\section*{Effective diffusion time of a flash pulse on doped germanium}

\subsection*{Premises and notation}

The sample fills the half space $x\ge 0$ and stays solid during the anneal. Its absolute temperature $T(t)$ is uniform across the doped layer. The flash is followed over a window $-t_1\le t\le t_1$, and the temperature takes its highest value $T_p$ at $t=0$.

The dopant concentration $N(x,t)$ obeys
\begin{equation}
\frac{\partial N}{\partial t}=\frac{\partial}{\partial x}\left[D(T)\,g(N)\,\frac{\partial N}{\partial x}\right],
\qquad D(T)=D_0\,e^{-E/kT},
\label{eq:diff}
\end{equation}
with no flux through the surface. Here $k$ is Boltzmann's constant, the prefactor $D_0$ and the activation energy $E$ are positive constants, and $g(N)$ is a dimensionless function with no dependence on temperature. By this premise all dopant atoms are mobile, and their diffusivity is fixed by the present temperature and the local concentration, with no memory of the implantation damage.

The effective diffusion time $t_{\mathrm{eff}}$ is defined as the duration of an anneal at the constant temperature $T_p$ that turns the same initial profile into the same final profile as the flash does.

\subsection*{Problem 1. Reducing the temperature history to one number}

Show that the final profile depends on $T(t)$ through a single integral, and express $t_{\mathrm{eff}}$ by that integral. Then take $g=1$, called model A, and find how a half Gaussian with its maximum at the surface broadens.

\paragraph{Solution.}
Introduce the variable
\begin{equation}
\theta(t)=\int_{-t_1}^{t}D\bigl(T(t')\bigr)\,dt',
\qquad \Theta=\theta(t_1),
\label{eq:theta}
\end{equation}
which has the dimension of an area. Since $D>0$, $\theta$ increases strictly with $t$ and can replace it as the independent variable. The chain rule gives $\partial/\partial t=D\,\partial/\partial\theta$, and \eqref{eq:diff} becomes
\begin{equation}
\frac{\partial N}{\partial\theta}=\frac{\partial}{\partial x}\left[g(N)\,\frac{\partial N}{\partial x}\right].
\label{eq:reduced}
\end{equation}
The temperature appears neither in this equation nor in the boundary condition. Two histories with the same $\Theta$ therefore give the same final profile. An anneal at constant $T_p$ has $\Theta=D(T_p)\,t_{\mathrm{eff}}$, so that
\begin{equation}
t_{\mathrm{eff}}=\frac{\Theta}{D(T_p)}
=\int_{-t_1}^{t_1}\exp\left[-\frac{E}{k}\left(\frac{1}{T(t)}-\frac{1}{T_p}\right)\right]dt .
\label{eq:teff}
\end{equation}
The prefactor $D_0$ and the function $g$ have dropped out of the effective time.

For model A, try a half Gaussian of dose $Q=\int_0^\infty N\,dx$ and width $\sigma(\theta)$,
\begin{equation}
N=\sqrt{\frac{2}{\pi}}\,\frac{Q}{\sigma}\,\exp\left(-\frac{x^2}{2\sigma^2}\right).
\end{equation}
Its slope vanishes at $x=0$, as the boundary condition demands. Differentiation gives
\begin{equation}
\frac{\partial N}{\partial\theta}=\left(\frac{x^2}{\sigma^2}-1\right)\frac{N}{\sigma}\,\frac{d\sigma}{d\theta},
\qquad
\frac{\partial^2N}{\partial x^2}=\left(\frac{x^2}{\sigma^2}-1\right)\frac{N}{\sigma^2}.
\end{equation}
The two agree if $\sigma\,d\sigma/d\theta=1$. An initial width $\sigma_0$ thus grows to
\begin{equation}
\sigma=\sqrt{\sigma_0^2+2D(T_p)\,t_{\mathrm{eff}}}\,.
\label{eq:sigma}
\end{equation}

\subsection*{Problem 2. A diffusivity that rises with concentration}

In model B the diffusivity is assumed to be $D(T)\,[N/n_i(T)]^2$ at all concentrations. The intrinsic carrier density is taken to follow an Arrhenius law with a constant prefactor and a constant gap $E_g<E$,
\begin{equation}
n_i(T)=n_p\exp\left[-\frac{E_g}{2k}\left(\frac{1}{T}-\frac{1}{T_p}\right)\right],
\end{equation}
where $n_p$ is its value at the peak temperature. Find the activation energy that belongs in \eqref{eq:teff}, and follow a profile shaped as a quarter ellipse.

\paragraph{Solution.}
Collecting the two exponentials gives
\begin{equation}
D(T)\left(\frac{N}{n_i}\right)^2
=D(T_p)\exp\left[-\frac{E-E_g}{k}\left(\frac{1}{T}-\frac{1}{T_p}\right)\right]\left(\frac{N}{n_p}\right)^2 .
\end{equation}
This has the form required in \eqref{eq:diff}, with $g=(N/n_p)^2$, the same peak value $D(T_p)$, and the activation energy
\begin{equation}
E_B=E-E_g .
\label{eq:EB}
\end{equation}
Equations \eqref{eq:theta} to \eqref{eq:teff} hold for model B with this Arrhenius factor in place of $D(T)$.

Let the profile start with surface concentration $N_0$ and depth $X_0$, and try
\begin{equation}
N=\frac{N_0X_0}{X}\sqrt{1-\frac{x^2}{X^2}}\quad\text{for }x<X(\theta),
\end{equation}
with $N=0$ beyond the front at $X$. The dose $\pi N_0X_0/4$ is independent of $X$. For $x<X$,
\begin{equation}
\frac{\partial N}{\partial\theta}=-\frac{1}{X}\frac{dX}{d\theta}\,\frac{\partial(xN)}{\partial x},
\qquad
\left(\frac{N}{n_p}\right)^2\frac{\partial N}{\partial x}=-\left(\frac{N_0X_0}{n_p}\right)^2\frac{xN}{X^4}.
\end{equation}
The second expression, which is the negative of the flux, vanishes at the surface and at the front, so no dopant is lost at either place. Equation \eqref{eq:reduced} is satisfied if $X^3\,dX/d\theta=(N_0X_0/n_p)^2$. Integration gives the final depth
\begin{equation}
X=\left[X_0^4+4\left(\frac{N_0X_0}{n_p}\right)^2D(T_p)\,t_{\mathrm{eff}}\right]^{1/4},
\label{eq:front}
\end{equation}
where $t_{\mathrm{eff}}$ is evaluated with $E_B$.

\subsection*{Problem 3. The diffusivity near a smooth peak}

Let $T(t)$ be positive and twice continuously differentiable in the window, with $T(t)<T_p$ for $t\ne0$ and with a nonzero curvature magnitude $c=|d^2T/dt^2|$ at $t=0$. Find the scales of temperature and time on which $D$ falls from its peak value.

\paragraph{Solution.}
Write the integrand of \eqref{eq:teff} as $e^{-\beta\phi(t)}$, with
\begin{equation}
\beta=\frac{E}{kT_p},\qquad \phi(t)=\frac{T_p}{T(t)}-1\ge0 .
\label{eq:phi}
\end{equation}
The first derivative of $T$ vanishes at the maximum, so $T=T_p-ct^2/2+o(t^2)$. Expanding the reciprocal gives
\begin{equation}
\phi(t)=\frac{c\,t^2}{2T_p}+o(t^2).
\end{equation}
The quadratic term of the exponent $\beta\phi$ is therefore $t^2/2\tau^2$, where
\begin{equation}
\tau=\sqrt{\frac{\delta}{c}}=T_p\sqrt{\frac{k}{Ec}},
\qquad \delta=\frac{kT_p^2}{E}.
\label{eq:tau}
\end{equation}
The temperature scale $\delta$ is the reciprocal of the slope $d\ln D/dT=E/kT^2$ at $T_p$. The time scale $\tau$ is the time in which the parabola $T_p-ct^2/2$ drops by $\delta/2$. Near the peak the diffusivity is a Gaussian in time with standard deviation $\tau$.

\subsection*{Problem 4. The integral over the pulse}

For the peak of Problem 3, find the leading form of $t_{\mathrm{eff}}$ and of $\Theta$ as $\beta\to\infty$ with the history $T(t)$ held fixed. Find also which part of the pulse supplies the integral.

\paragraph{Solution.}
Substitute $t=\tau u$ in \eqref{eq:teff}:
\begin{equation}
\frac{t_{\mathrm{eff}}}{\tau}=\int_{-t_1/\tau}^{t_1/\tau}e^{-\beta\phi(\tau u)}\,du .
\label{eq:scaled}
\end{equation}
Since $\beta\tau^2=T_p/c$ is fixed, $\tau$ tends to zero as $\beta$ grows. The limits of integration move to $\pm\infty$, and at each $u$ the exponent $\beta\phi(\tau u)$ tends to $u^2/2$.

To take the limit under the integral sign we need a bound on the integrand. The function $\phi(t)/t^2$, given the value $c/2T_p$ at $t=0$, is continuous and positive on the closed window, so it has a minimum $m>0$. It follows that $\beta\phi(\tau u)\ge mT_pu^2/c$. The integrand thus lies below an integrable Gaussian that does not depend on $\beta$, and the dominated convergence theorem gives
\begin{equation}
\frac{t_{\mathrm{eff}}}{\tau}\longrightarrow\int_{-\infty}^{\infty}e^{-u^2/2}\,du=\sqrt{2\pi}.
\end{equation}
We call this leading form of the effective time the Laplace time $t_L=\sqrt{2\pi}\,\tau$. The result is
\begin{equation}
\boxed{\;\int D\,dt\simeq D(T_p)\,t_L,\qquad t_L=T_p\sqrt{\frac{2\pi k}{E\,c}}\;}
\label{eq:main}
\end{equation}
where $\simeq$ means that the ratio of the two sides tends to 1 as $E/kT_p\to\infty$.

The pulse enters \eqref{eq:main} through its height $T_p$ and its curvature $c$. No symmetry of $T(t)$ was used, so the result covers a pulse that cools more slowly than it heats. The same limit applied to the interval $|t|\le2\tau$ shows that this interval supplies the fraction $\mathrm{erf}(\sqrt2)=0.954$ of $\Theta$. At its ends the parabola lies $2\delta$ below the peak.

\subsection*{Problem 5. Comparison with the pulse width}

A flash raises the temperature from a preheat level $T_0>0$ by $\Delta T=T_p-T_0$ according to
\begin{equation}
T(t)=T_0+\Delta T\,e^{-y},\qquad y=4\ln2\,\frac{t^2}{w^2},
\label{eq:pulse}
\end{equation}
so that $w$ is the full width at half maximum of the temperature rise. Find $t_L/w$. When is $t_L$ shorter than $w$, and when is it ten times shorter?

\paragraph{Solution.}
Two differentiations at $t=0$ give
\begin{equation}
c=\frac{8\ln2\;\Delta T}{w^2}.
\label{eq:curv}
\end{equation}
Define the relative rise $r$ and the rise $b$ in units of $\delta$,
\begin{equation}
r=\frac{\Delta T}{T_p},\qquad b=\frac{\Delta T}{\delta}=\frac{E\,\Delta T}{kT_p^2}=\beta r .
\end{equation}
Inserting \eqref{eq:curv} in \eqref{eq:main} yields
\begin{equation}
\frac{t_L}{w}=\sqrt{\frac{\pi}{4\ln2\;b}}\,.
\label{eq:ratio}
\end{equation}
The Laplace time is proportional to the pulse width, and the ratio falls as the inverse square root of $b$. It is below 1 for $b>\pi/(4\ln2)=1.13$ and below $1/10$ for $b>25\pi/\ln2=113$. Because $r<1$, we have $b<\beta$, and every preheat level gives
\begin{equation}
\frac{t_L}{w}>\sqrt{\frac{\pi}{4\ln2\;\beta}}\,.
\label{eq:bound}
\end{equation}

\subsection*{Problem 6. The first correction}

For the pulse \eqref{eq:pulse}, find the first correction to $t_{\mathrm{eff}}\simeq t_L$ at fixed $r$ and fixed window, and identify the parameter that controls it.

\paragraph{Solution.}
The pulse has $T/T_p=1-r(1-e^{-y})$. Using $1-e^{-y}=y-y^2/2+O(y^3)$ and the geometric series in \eqref{eq:phi}, we find
\begin{equation}
\beta\phi=b\left[y+\left(r-\tfrac12\right)y^2+O(y^3)\right].
\end{equation}
Equations \eqref{eq:tau} and \eqref{eq:curv} give $\tau^2=w^2/(8\ln2\;b)$, so the substitution $t=\tau u$ makes $y=u^2/2b$. The integrand of \eqref{eq:scaled} becomes
\begin{equation}
e^{-\beta\phi}=e^{-u^2/2}\left[1+\frac{1-2r}{8b}\,u^4+O(b^{-2})\right].
\end{equation}
The function $\phi$ is infinitely differentiable and has a single, nondegenerate minimum in the window. Under these conditions Laplace's method allows the expansion to be integrated term by term over the whole $u$ axis. With $\int_{-\infty}^{\infty}u^4e^{-u^2/2}\,du=3\sqrt{2\pi}$ the result is
\begin{equation}
t_{\mathrm{eff}}=t_L\left[1+\frac{3(1-2r)}{8b}+O(b^{-2})\right].
\label{eq:corr}
\end{equation}
The first correction is positive for $r<1/2$ and negative for $r>1/2$, and its magnitude is below $3/(8b)$.

The expansion thus proceeds in powers of $1/b$. For this pulse the condition $E\gg kT_p$ has to be supplemented by $\Delta T\gg\delta$. Indeed, if $\Delta T\to0$ at fixed $\beta$, then $t_L$ grows without bound by \eqref{eq:ratio}, whereas $t_{\mathrm{eff}}$ cannot exceed $2t_1$ because the integrand of \eqref{eq:teff} is at most 1.

\subsection*{Problem 7. The preheat and the peak temperature}

Before the window opens, the sample is held at $T_0$ for a time $t_h$. Find what this hold adds to the effective time. Then find how the Laplace form of $\Theta$ for the flash responds to a change of $T_p$ at fixed $T_0$ and $w$.

\paragraph{Solution.}
The integral $\int D\,dt$ is additive over successive intervals. During the hold $\phi$ has the constant value $T_p/T_0-1=\Delta T/T_0$, so the hold adds
\begin{equation}
t_{\mathrm{pre}}=t_h\exp\left(-\beta\,\frac{\Delta T}{T_0}\right)
\label{eq:pre}
\end{equation}
to the effective time at $T_p$.

For the flash, \eqref{eq:main} and \eqref{eq:curv} give
\begin{equation}
\Theta_L=D(T_p)\,t_L=D_0\,e^{-E/kT_p}\,w\,T_p\sqrt{\frac{\pi k}{4\ln2\;E\,(T_p-T_0)}}\,.
\label{eq:thetaL}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{\partial\ln\Theta_L}{\partial T_p}=\frac{1}{\delta}+\frac{1}{T_p}-\frac{1}{2\,\Delta T}.
\label{eq:sens}
\end{equation}
The first term comes from $D(T_p)$ and the other two come from $t_L$. Relative to the first, their magnitudes are $1/\beta$ and $1/(2b)$.

\subsection*{Problem 8. Arsenic in germanium: the effective time}

Arsenic-implanted germanium receives a $20$~ms flash that peaks at $800\,^{\circ}\mathrm{C}$. Take the stated duration as the width $w$ of a pulse of the form \eqref{eq:pulse}. Assume a preheat level of $400\,^{\circ}\mathrm{C}$, a hold of $t_h=60$~s and a window with $t_1=60$~ms.

Represent arsenic by a model donor with the assumed parameters $E=2.7$~eV and $D_0=30\ \mathrm{cm^2/s}$. For model B take $E_g=0.66$~eV, the compiled room-temperature gap of germanium (Wing 2021), and assume that it keeps this value throughout the anneal. All results that follow belong to these models.

Find $t_L$ for both models, compare it with a numerical integration of \eqref{eq:teff}, and evaluate the effects of the hold and of a peak that is $10$~K too high.

\paragraph{Solution.}
The peak temperature is $T_p=1073.15$~K and the rise is $\Delta T=400$~K, so $r=0.373$ and $kT_p=0.0925$~eV. Equation \eqref{eq:curv} gives $c=5.55 \times 10^{6}\ \mathrm{K/s^2}$. Model A uses the activation energy $E$, and model B uses $E_B$ from \eqref{eq:EB}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model A & Model B \\
\hline
Activation energy (eV) & $2.70$ & $2.04$ \\
$\beta$ & $29.2$ & $22.1$ \\
$\delta$ (K) & $36.8$ & $48.6$ \\
$b$ & $10.9$ & $8.22$ \\
$\tau$ (ms) & $2.57$ & $2.96$ \\
$t_L$ from \eqref{eq:main} (ms) & $6.45$ & $7.42$ \\
$t_L/w$ & $0.323$ & $0.371$ \\
$t_{\mathrm{eff}}$ from \eqref{eq:corr} (ms) & $6.51$ & $7.51$ \\
$t_{\mathrm{eff}}$ from \eqref{eq:teff}, numerically (ms) & $6.52$ & $7.53$ \\
$t_{\mathrm{pre}}$ from \eqref{eq:pre} (ms) & $0.00175$ & $0.122$ \\
\hline
\end{tabular}
\end{center}

The numerical integral exceeds $t_L$ by $1.0$ per cent in model A and by $1.5$ per cent in model B. The first correction in \eqref{eq:corr} accounts for more than half of the difference in both cases.

The ratio $t_{\mathrm{eff}}/w$ is plotted against $b$, which is varied through the activation energy at fixed $r=0.373$ and $t_1/w=3$. Model A at $b=10.9$ and model B at $b=8.22$ both lie in the range where the numerical integral of \eqref{eq:teff} closely follows the inverse square root law \eqref{eq:ratio}. As $b$ falls toward 1, the parts of the window near the preheat temperature contribute appreciably, and the integral rises well above both $t_L$ and the corrected form \eqref{eq:corr}.

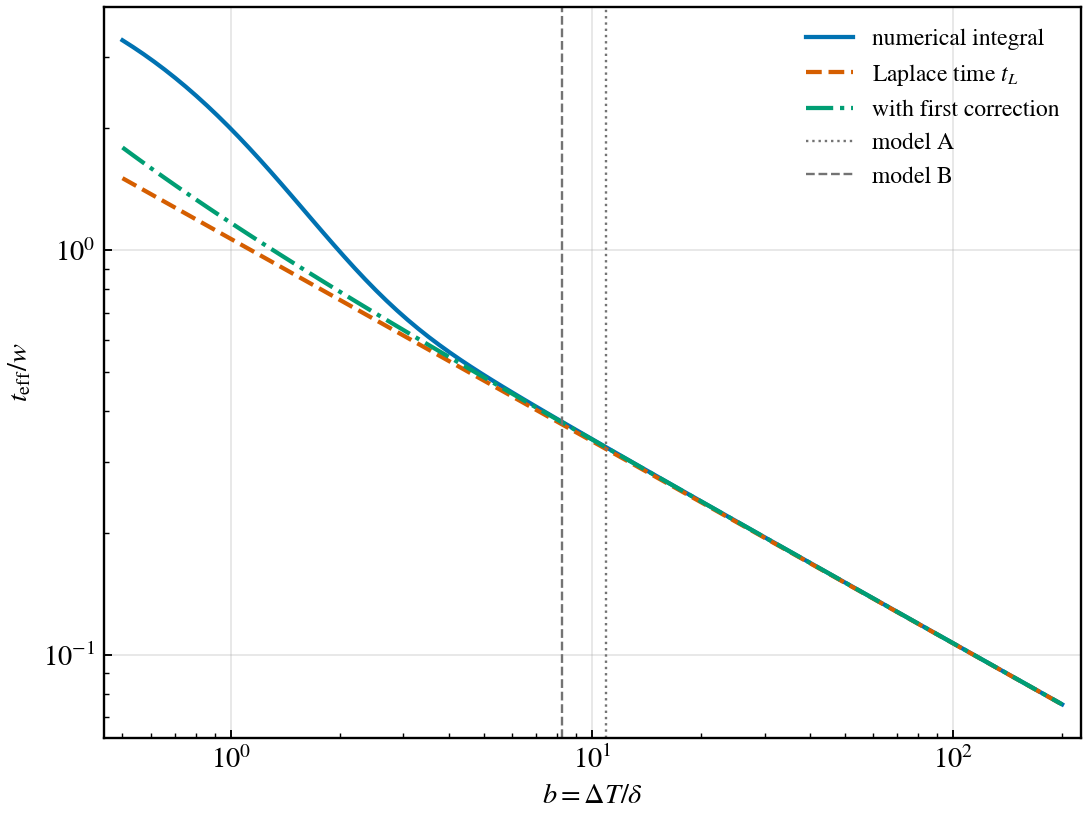

In model A the time that counts is about a third of the pulse width. By \eqref{eq:bound}, no choice of preheat brings $t_L/w$ below $0.197$ at this peak temperature and activation energy. A ratio of $1/10$ for the given pulse would require $E=28.1$~eV. The Laplace time of model B is longer than that of model A by the factor $\sqrt{E/E_B}=1.15$, so the same flash has different effective times for processes with different activation energies.

The hold adds $0.027$ per cent of $t_L$ in model A and $1.6$ per cent in model B. For model A, \eqref{eq:sens} gives a rise of $\Theta_L$ by $2.69$ per cent per kelvin. By \eqref{eq:thetaL}, a peak that is $10$~K too high multiplies $\Theta_L$ by $1.31$.

\subsection*{Problem 9. Arsenic in germanium: the profile after the flash}

Keep the anneal and the model donor of Problem 8. For model A assume an initial width $\sigma_0=5$~nm. For model B assume $X_0=20$~nm, $N_0=1.0 \times 10^{20}\ \mathrm{cm^{-3}}$ and $n_p=1.0 \times 10^{19}\ \mathrm{cm^{-3}}$. Find the final profiles, and find the error made by treating the flash as an anneal at $T_p$ that lasts for the full width $w$.

\paragraph{Solution.}
The Arrhenius factor at the peak is
\begin{equation}
D(T_p)=D_0\,e^{-E/kT_p}=6.27 \times 10^{-12}\ \mathrm{cm^2/s}=627\ \mathrm{nm^2/s}.
\end{equation}
Equation \eqref{eq:main} then gives $\Theta_L=4.05\ \mathrm{nm^2}$ for model A and $\Theta_L=4.65\ \mathrm{nm^2}$ for model B. The width follows from \eqref{eq:sigma} and the depth of the front from \eqref{eq:front}, each with the times of its own model.

\begin{center}
\begin{tabular}{lcc}
\hline
Time inserted & $\sigma$, model A (nm) & $X$, model B (nm) \\
\hline
Zero (initial profile) & $5.00$ & $20.0$ \\
Laplace time $t_L$ & $5.75$ & $30.8$ \\
Numerical $t_{\mathrm{eff}}$ plus $t_{\mathrm{pre}}$ & $5.76$ & $31.0$ \\
Pulse width $w$ & $7.08$ & $38.4$ \\
\hline
\end{tabular}
\end{center}

In both models the length obtained from $t_L$ agrees to within 1 per cent with the length obtained from the numerical integral and the hold together.

With the Laplace time, the half Gaussian of model A widens by $0.753$~nm. The front of model B advances by $10.8$~nm, and its surface concentration falls to $N_0X_0/X=6.48 \times 10^{19}\ \mathrm{cm^{-3}}$. Inserting the full pulse width overstates the widening by a factor of $2.76$ and the advance of the front by a factor of $1.69$. For the model donor, the $20$~ms flash acts to leading order as an isothermal anneal at $800\,^{\circ}\mathrm{C}$ lasting $6.45$~ms in model A and $7.42$~ms in model B.